\section*{Damping of electronic coherence: which width?}

\paragraph{Model.} I describe a diatomic cation patterned on $\mathrm{N_2^+}$, with model states $1=X$ and $2=A$. The pulse leaves the product state $(c_1|1\rangle+c_2|2\rangle)\chi_0(x)$ at $t=0$, with $P_a=|c_a|^2$ and $P_1+P_2=1$. I assume a fixed molecular axis, no non-adiabatic coupling, and electronic states independent of the bond displacement $x$. Both potentials have frequency $\omega$ and reduced mass $\mu$, so $V_2-V_1=\Delta E+\Delta F\,x$, where $\Delta F$ is the difference of gradients. The initial packet is
\begin{equation}
\chi_0\propto e^{-x^2/2a^2},\qquad a=\sqrt{\hbar/\mu\omega}.
\end{equation}

\paragraph{Wrong attempt.} \textbf{The result of this paragraph is wrong.} With the nuclei frozen, the overlap $S=\langle\chi_1|\chi_2\rangle$ is
\begin{equation}
S=\int|\chi_0|^2e^{-i(\Delta E+\Delta F x)t/\hbar}\,dx .
\end{equation}
For a Gaussian density of standard deviation $\sigma$ this gives $|S|=e^{-\sigma^2\Delta F^2t^2/2\hbar^2}$. I read the width off $\chi_0$ and set
\begin{equation}
\sigma=a\quad\Rightarrow\quad |S|_{\rm wrong}=e^{-a^2\Delta F^2t^2/2\hbar^2}.
\end{equation}

\paragraph{Symptom.} I expand the integral itself:
\begin{equation}
|S|=1-\frac{\Delta F^2\langle x^2\rangle t^2}{2\hbar^2}+\dots,\qquad \langle x^2\rangle=\frac{a^2}{2}.
\end{equation}
The attempt has twice this $t^2$ coefficient.

\paragraph{Faulty line.} It is $\sigma=a$. The average runs over $|\chi_0|^2\propto e^{-x^2/a^2}$, whose standard deviation is $\sigma=a/\sqrt2$.

\paragraph{Mended derivation.} I now let the nuclei move and allow several modes $j$, each with the same frequency $\omega_j$ in both states. With $q_j=x_j/a_j$,
\begin{equation}
H_a=H_0+E_a+\sum_j\kappa_{aj}q_j,\qquad \Delta\kappa_j=\kappa_{2j}-\kappa_{1j}=a_j\Delta F_j ,
\end{equation}
where $H_0$ is the common oscillator Hamiltonian and $\kappa_{aj}$ is an energy. The initial state $\rho_0$ is thermal in $H_0$, with mean occupations $\bar n_j$, and $S=\mathrm{Tr}[\rho_0e^{iH_1t/\hbar}e^{-iH_2t/\hbar}]$. In the interaction picture the linear terms generate displacements, so the operator product is a phase times $\prod_jD(\beta_j)$, with
\begin{equation}
\beta_j=\frac{\Delta\kappa_j}{\sqrt2\,\hbar\omega_j}\left(1-e^{i\omega_jt}\right).
\end{equation}
The thermal average of $D(\beta_j)$ is $e^{-|\beta_j|^2(\bar n_j+1/2)}$, hence
\begin{equation}
|S|=\exp\Big[-\sum_j\frac{\Delta\kappa_j^2}{2\hbar^2\omega_j^2}(2\bar n_j+1)(1-\cos\omega_jt)\Big].
\end{equation}
To order $t^2$ the exponent is $-\sum_j\sigma_j^2\Delta F_j^2t^2/2\hbar^2$, with $\sigma_j^2=a_j^2(2\bar n_j+1)/2$. At $\bar n=0$ this returns $\sigma=a/\sqrt2$.

The oscillating part of the electron density has amplitude $2\sqrt{P_1P_2}\,|\rho_{12}(\mathbf r)|\,|S|$, where $\rho_{12}$ is the transition density. The electronic density matrix has off-diagonal modulus $\sqrt{P_1P_2}\,|S|$, so its purity is
\begin{equation}
\mathrm{Tr}\,\rho_{\rm el}^2=1-2P_1P_2\left(1-|S|^2\right).
\end{equation}

\paragraph{Size of the error.} I take two atoms of 14.003 amu, an assumed $\hbar\omega$ of 0.25 eV, an assumed $\Delta F$ of 6 eV/\AA, $\bar n=0$ and $P_1=P_2=1/2$. Then $a$ is 0.0489 \AA{} and $\sigma$ is 0.0346 \AA. At 2 fs:

\begin{center}
\begin{tabular}{lcc}
 & $|S|$ & purity\\
\hline
wrong Gaussian & 0.672 & 0.726\\
mended Gaussian & 0.820 & 0.836\\
full expression & 0.828 & 0.843
\end{tabular}
\end{center}

Between the two Gaussians, the slip lowers the charge-migration amplitude by 18.0 per cent at this delay. It shortens the Gaussian $1/e$ time $\sqrt2\,\hbar/(\sigma\Delta F)$ from 4.49 fs to 3.17 fs, a factor $\sqrt2$. These numbers belong to the model.

The overlap modulus $|S|$ is plotted against the delay $t$ for the two Gaussians and the full expression, with $\hbar\omega$ = 0.25 eV, $\Delta F$ = 6 eV/Å, $\bar n=0$ and the same reduced mass. The full curve starts out along the mended Gaussian, while the wrong one falls below both from the start. Later both Gaussians decay to zero, but the full expression only drops to 0.25 and returns to 1 after one vibrational period, 16.5 fs.

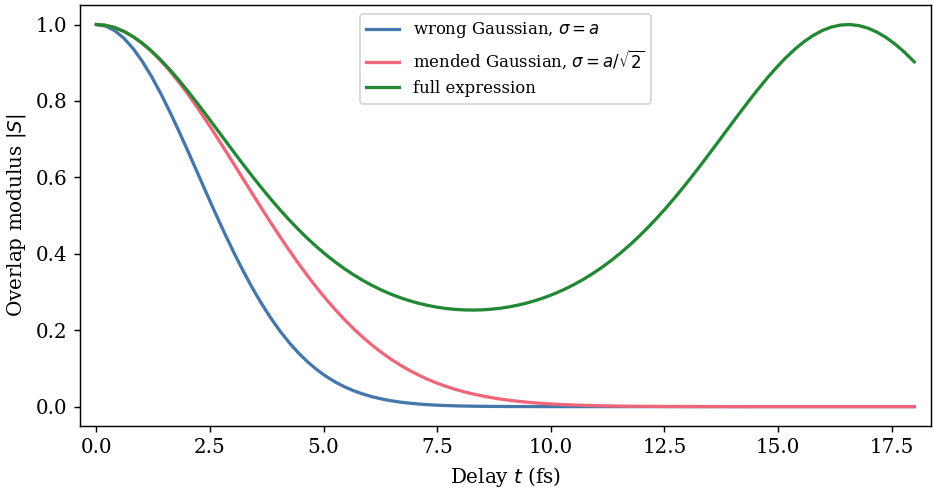

